Gradient coefficients from kernel data: two limits for exchange, one exchange-correlation sum

1. Conventions

We use Hartree atomic units. The system is a spin-unpolarised electron gas at zero temperature in a neutralising background, with mean density n = k_F³/(3π²) = 3/(4πr_s³). The electrons interact through the Yukawa potential v(R) = exp(−λR)/R, and λ = 0 is the Coulomb case.

A weak density wave δn of wave number k and zero mean changes the exchange-correlation energy per volume by ½ f(k)⟨δn²⟩ in second order, where ⟨…⟩ is the spatial mean. This defines the kernel f. The exchange kernel f_x is its part of first order in v. The dimensionless variables are

q = k/k_F,   ℓ = λ/k_F,   F(q) = −k_F² f/π.

A gradient term C ∫ |∇n|²/n^(4/3) d³r in the energy adds 2Ck²/n^(4/3) to f. We also write this term as μs² times the local Coulomb exchange energy density −3k_F n/(4π), with s = |∇n|/(2k_F n). Comparing the three forms gives

F(q) = F(0) + (9/8) μ q² + …,   C = −Kμ,   (1)

with K = 3/[16π(3π²)^(1/3)] = 0.0192920. Equation (1) defines μ and C for every kernel on this page, screened or not.

2. The data and the task

The following values of F were made for this exercise. They refer to r_s = 0.5, where k_F = 3.838317 bohr⁻¹, and are rounded to six decimals.

  q      column A    column B    column T
  0      0.786918    1.000000    1.022130
  0.1    0.787495    1.001391    1.020636
  0.2    0.789238    1.005588    1.016194

Column A is the exchange kernel of a Yukawa interaction with an undisclosed screening wave number λ_s. Column B is the exchange kernel of the Coulomb interaction. Column T is the total exchange-correlation kernel, at λ = 0, of the model defined in section 6, whose internal screening is the same λ_s.

The task is to find λ_s and the gradient coefficient of each column, with uncertainties. From these you are to decide whether the screened coefficient, continued to λ = 0, equals the Coulomb one, and to find the correlation coefficient that belongs with each. Sections 3 to 6 derive the forward model, and sections 7 to 9 invert it.

3. The exchange kernel as an integral over distance

Let non-interacting electrons feel the weak potential V[exp(ik·r) + exp(−ik·r)], with the chemical potential adjusted to keep the mean density fixed. If γ(r,r′) is the density matrix of one spin, the exchange energy of both spins is

E_x = −∫∫ γ(r,r′)² v(|r − r′|) d³r d³r′.

The operator γ is a step function of the Hamiltonian, so the coefficients of its perturbation series are divided differences of the step function between the energies of the plane waves p and p + k. By the Hermite–Genocchi formula, the first divided difference is the integral of the first derivative over a parameter u from 0 to 1. The second, with the energy of p repeated, is the integral of the second derivative with weight 1 − u. The derivatives are taken at the energy

(1 − u)p²/2 + u|p + k|²/2 = |p + uk|²/2 + u(1 − u)k²/2.

Each u therefore contributes a Fermi sphere centred at −uk, with radius k_F κ, where

κ = √[1 − u(1 − u)q²].

We take q < 2, so that κ is real. All integrals over u and u′ run from 0 to 1, and a prime on κ means that it is taken at u′.

Put R = r − r′ and y = k_F|R|, and let j₀(y) = (sin y)/y and j₁(y) = −dj₀/dy be the spherical Bessel functions. The momentum integrals give, order by order in V,

γ₀ = k_F³ j₁(y)/(2π²y),

γ₁ = −[Vk_F/(π²y)] cos(k·(r + r′)/2) ∫du cos((u − ½)k·R) sin κy,

⟨γ₂⟩ = [V²/(2π²k_F)] { 2∫du (1 − u) cos(uk·R) (cos κy)/κ − j₀(y) ∫du/κ }.

The last term comes from the shift of the chemical potential, and its size is fixed by the condition ⟨γ₂⟩ = 0 at R = 0. The diagonal of 2γ₁ is the density wave δn = 2χ₀V cos(k·r), with

χ₀ = −k_F L/π²,   L = ∫du κ = 1 − q²/12 + …

The second-order exchange energy per volume is −∫d³R v [⟨γ₁²⟩ + 2γ₀⟨γ₂⟩], and by the definition of the kernel it equals f_x χ₀²V². Averaging over the directions of R turns each plane wave into a function j₀, and we obtain

F(q) = (2/L²) ∫₀^∞ dy exp(−ℓy) W(y,q),   (2)

W = (1/y) ∫∫du du′ j₀((u − u′)qy) sin κy sin κ′y
    + j₁(y) { 2∫du (1 − u) j₀(uqy) (cos κy)/κ − j₀(y) ∫du/κ }.   (3)

4. Order I: k → 0 at fixed screening

For complex q, W grows at most like exp(const·|q|y). If ℓ > 0, the integral (2) can thus be expanded term by term for sufficiently small q. Write κ = 1 − wq² + … with w = u(1 − u)/2. The mean of w is 1/12, with weight 1 or with weight 2(1 − u). The mean of (u − u′)² is 1/6, as is the mean of u² with weight 2(1 − u). Then W = W₀ + q²W₂ + …, where

W₀ = y(j₀² − j₁²),

W₂ = [8y²j₀j₁ − 6y j₀² − 3y j₁² − y³(j₀² − j₁²)]/36,

and the Bessel functions have the argument y. With Λ = ln(1 + 4/ℓ²), the integrals against exp(−ℓy) are

  y j₀²    →  Λ/4,
  y j₁²    →  (1 + ℓ²/2)Λ/4 − 1/2,
  y²j₀j₁   →  Λ/4 − 1/(ℓ² + 4).

A further factor y² amounts to two derivatives with respect to ℓ. Including 1/L² = 1 + q²/6 + … and using (1), we find the intercept and the gradient coefficient:

F₀(ℓ) = 1 − ℓ²Λ/4,   (4)

μ₀(ℓ) = (2/9) F₀(ℓ) − 4(9ℓ² + 44)/[81(ℓ² + 4)²].   (5)

Letting ℓ → 0 after the expansion gives F₀ = 1 and

μ_I = 2/9 − 11/81 = 7/81.

5. Order II: λ → 0 at fixed k

Without the exponential, distances y of order 1/q contribute to (2), and there an expansion at fixed y does not apply. Split each product of trigonometric functions in (3) into a part with frequency near 2 and a slow part with frequency of order q or less. Beyond a fixed y₀, the integral of a power of y times exp(−ℓy + iωy) is analytic in ℓ and ω as long as ω stays away from zero. The fast part therefore gives the same q² coefficient in either order of limits, and so does the finite range y < y₀. The slow part is

W_slow = (1/(2y)) ∫∫du du′ j₀((u − u′)qy) cos((κ − κ′)y)
    − (1/y) ∫du [(1 − u)/κ] j₀(uqy) { cos((1 − κ)y) − sin((1 − κ)y)/y }
    − (1/(2y³)) ∫du/κ.

The last term is integrable beyond y₀ at ℓ = 0 and is also indifferent to the order. Expand the other two in q at fixed qy, so that (1 − κ)y is of order q. For any function φ,

∫∫du du′ φ(|u − u′|) = 2∫du (1 − u) φ(u),

so the leading terms of the two lines cancel. The terms linear in w, from 1/κ and from the sine, cancel each other. The quadratic terms of the two cosines leave

W_an = q⁴ y ∫du P(u) j₀(uqy),

P(u) = (1 − u)w²/2 − u²(1 − u)³/24 = u²(1 − u)³/12.

The subtracted piece of P is the integral of (w − w′)²/4 along the two lines on which |u − u′| has a fixed value, renamed u. Higher terms of the expansion carry further factors q².

At fixed y, W_an is of order q⁴, which is why it is absent from (5). Its integral over y, however, is

2∫₀^∞ dy exp(−ℓy) W_an = 2q⁴ ∫du P(u)/(ℓ² + u²q²),

and this is of order q² once q exceeds ℓ. Define the coefficient at finite k by μ(k,λ) = (8/9)[F(q) − F(0)]/q². When q and ℓ tend to zero at a fixed ratio x = k/λ,

μ(k,λ) → 7/81 + g(x)/27,   (6)

g(x) = 4∫du (1 − u)³ u²x²/(1 + u²x²)
     = 1 − 10/x² − 4(x² − 3)(arctan x)/x³ + 2(3x² − 1) ln(1 + x²)/x⁴.

The integrand increases with x, so g rises monotonically. It starts as x²/15, passes ½ at x = 6.88, and tends to 1. For λ ≪ k_F the coefficient thus goes from 7/81 at k ≪ λ to 10/81 at λ ≪ k ≪ k_F. Taking λ → 0 first gives

μ_II = 10/81,   μ_II − μ_I = 1/27.

We call this difference the anomaly. By (1), the two exchange coefficients are C_x(I) = −(7/81)K and C_x(II) = −(10/81)K = (10/7) C_x(I), and neither depends on the density.

Equation (6) joins the two orders of limits, and the figure shows its coefficient μ(k,λ) against x = k/λ on a logarithmic axis, for k and λ both small compared with k_F. The curve rises from μ_I = 7/81 at k ≪ λ, is halfway up at x = 6.88, and approaches μ_II = 10/81 only slowly as k/λ grows. The distance between the two horizontal lines is the anomaly 1/27.

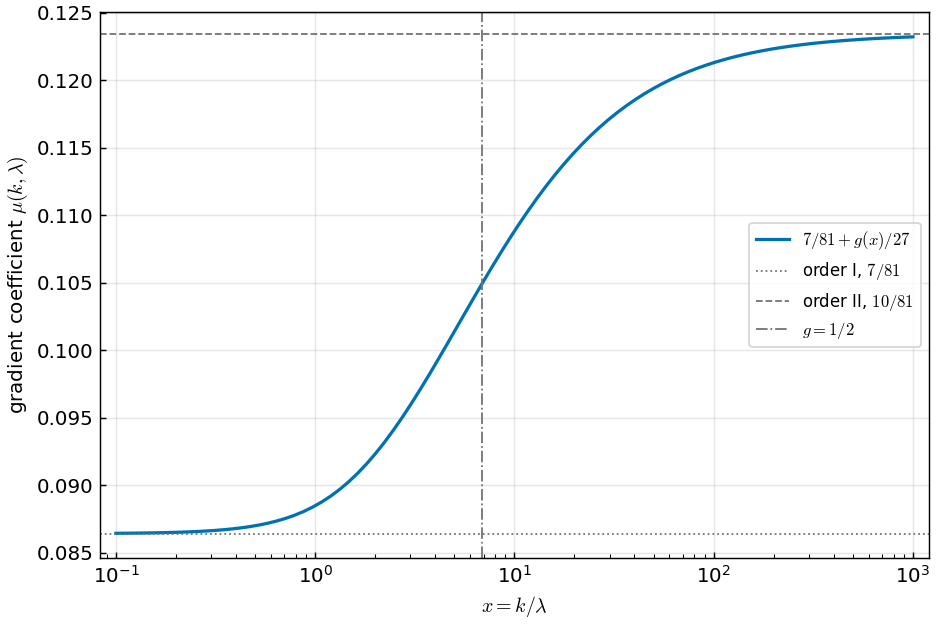

6. A model for the sum

Our model of the total kernel rests on two assumptions. First, the gas screens the interaction statically with a wave number λ_s > 0, so that its Fourier transform 4π/(p² + λ²) becomes 4π/(p² + λ² + λ_s²). Second, the total kernel is the exchange kernel of this screened interaction plus a remainder f_r, whose k² coefficient has the same limit in both orders:

f_xc(k; λ) = f_x(k; √(λ² + λ_s²)) + f_r(k; λ).

The screening wave number in the first term is at least λ_s for every λ. Section 4 therefore applies uniformly as λ → 0, and this term has the coefficient μ₀(λ_s/k_F) in either order. The model's total coefficient C_xc is consequently the same in both orders.

Correlation is defined as f_c = f_xc − f_x, with the same λ in both terms. Its coefficient must then carry the opposite of the exchange anomaly:

C_xc = C_x(I) + C_c(I) = C_x(II) + C_c(II),

C_c(II) = C_c(I) + K/27 = C_c(I) − (3/7) C_x(I).   (7)

The last term is the −3C_x/7 term of the PW91 correlation functional, with C_x the coefficient of order I. It is positive, because C_x(I) is negative.

7. From three readings to a slope

Let D₀, D₁ and D₂ be the three entries of one column, starting at q = 0 and spaced in q by h = 0.1. We represent each column by F(0) + (9/8)μq² + bq⁴ + dq⁶. The combination that removes both F(0) and b is

μ_est = G (16D₁ − 15D₀ − D₂),   G = 2/(27h²).   (8)

Inserting the polynomial gives μ_est = μ − (32/9) d h⁴. With an assumed bound |d| ≤ 0.02, this bias is at most 7.1 × 10⁻⁶.

We treat the rounding errors as independent and uniformly distributed over one unit of the last decimal. Their standard deviation is that unit divided by √12, or σ = 2.9 × 10⁻⁷. Since (8) is linear in the data, the variances add with the squares of the weights:

σ_μ = Gσ √(16² + 15² + 1) = 4.7 × 10⁻⁵.   (9)

The bound on the bias is less than a fifth of σ_μ. The uncertainties quoted below are standard deviations from rounding alone. The three columns give

  μ_A = 0.05120 ± 0.00005,
  μ_B = 0.12347 ± 0.00005,
  μ_T = -0.13310 ± 0.00005.

Column B agrees within one standard deviation with 10/81 = 0.12346. Column A lies below 7/81 = 0.08642, and to interpret it we need its screening.

The noise (9) grows as 1/h² when the spacing is reduced, while the bias falls as h⁴. The noise equals the whole anomaly 1/27 at h = 0.0036. 

8. The screening and the anomaly

The intercept of column A determines ℓ through F₀(ℓ) = D₀. The derivative of (4) is

dF₀/dℓ = −(ℓ/2) [Λ − 4/(ℓ² + 4)].

It is negative, because ln(1 + t) > t/(1 + t) for t = 4/ℓ² > 0. As F₀ falls from 1 to 0, each intercept between these values has a single root. Here the root is ℓ = 0.575950, where dF₀/dℓ = −0.474. An error δD₀ moves the root by δD₀/(dF₀/dℓ), so the uncertainty of λ_s is k_F σ/|dF₀/dℓ|:

λ_s = 2.210678 ± 0.000002 bohr⁻¹.

The Thomas–Fermi wave number, defined by k_s² = −4πχ₀(0) = 4k_F/π, is 2.210678 bohr⁻¹ at this density. The two agree within the uncertainty, so the data identify the hidden screening as λ_s = k_s.

The slope of column A was not used to find ℓ, and it provides a test of (5). That equation predicts μ₀(ℓ) = 0.05121, which agrees with μ_A within σ_μ.

The recovered ℓ does not meet the premise ℓ ≪ 1 of (6): the midpoint of the crossover would lie at q = 4.0, outside the range q < 2 of (2). We therefore continue column A to zero screening with (5), which holds for any ℓ > 0. The change is μ₀(0) − μ₀(ℓ) = 0.03521, and the estimate for order I is

μ_I,est = μ_A + μ₀(0) − μ₀(ℓ).

The reading D₀ enters this twice, through the slope and through ℓ. To first order in the errors,

δμ_I,est = 16G δD₁ − G δD₂ − (15G + ρ) δD₀,

where ρ = (dμ₀/dℓ)/(dF₀/dℓ) and, from (5),

dμ₀/dℓ = (2/9) dF₀/dℓ + 8ℓ(9ℓ² + 52)/[81(ℓ² + 4)³].

The two contributions of D₀ have to be added before squaring, which gives

σ_I = σ √[(16² + 1)G² + (15G + ρ)²].

With G = 7.41 and ρ = 0.141, σ_I exceeds σ_μ by less than one percent. The result is μ_I,est = 0.08641 ± 0.00005. Columns A and B have independent errors, so the anomaly has the variance σ_I² + σ_μ²:

μ_B − μ_I,est = 0.03706 ± 0.00007.

This agrees with 1/27 = 0.03704 within one standard deviation. The raw difference μ_B − μ_A = 0.07227 thus has two parts. One, 0.03521, is the effect of finite screening and vanishes with λ. The other is the anomaly, which survives the limit.

9. The correlation coefficients

Column T gives the model's invariant sum through (1):

C_xc = −Kμ_T = 0.0025677 ± 0.0000009,

with the uncertainty Kσ_μ. The screened exchange term contributes −Kμ_A = -0.0009878 to it. The remainder f_r therefore has the coefficient K(μ_A − μ_T) = 0.0035554 ± 0.0000013, where the factor √2 in the uncertainty comes from the two independent columns.

Subtracting the exchange coefficients derived in section 5 from C_xc gives the two consistent pairs:

  order   μ of exchange   C_x           C_c          sum
  I       7/81            -0.0016672    0.0042349    0.0025677
  II      10/81           -0.0023817    0.0049494    0.0025677

Both values of C_c inherit the error of C_xc in full, and both are properties of the model behind column T. That common error drops out of their difference,

C_c(II) − C_c(I) = −(3/7) C_x(I) = 0.0007145,

which by (7) depends neither on the data nor on the density.

If C_x(II) is instead taken from column B, the estimate is C_c(II) = K(μ_B − μ_T) = 0.0049496 ± 0.0000013. Its covariance with the estimate −Kμ_B of exchange is −K²σ_μ². The variance of their sum is then (1 + 2 − 2)K²σ_μ², equal to that of column T alone, so the error of the split cancels in the sum.

The anomaly does not cancel if the orders are mixed. Exchange with μ = 10/81 added to the correlation coefficient of order I gives 0.0018532, which is too low by K/27, or 28 percent of the model's C_xc. To keep the sum at 0.0025677, exchange with 7/81 has to be paired with C_c = 0.0042349, and exchange with 10/81 with C_c = 0.0042349 + 0.0007145 = 0.0049494.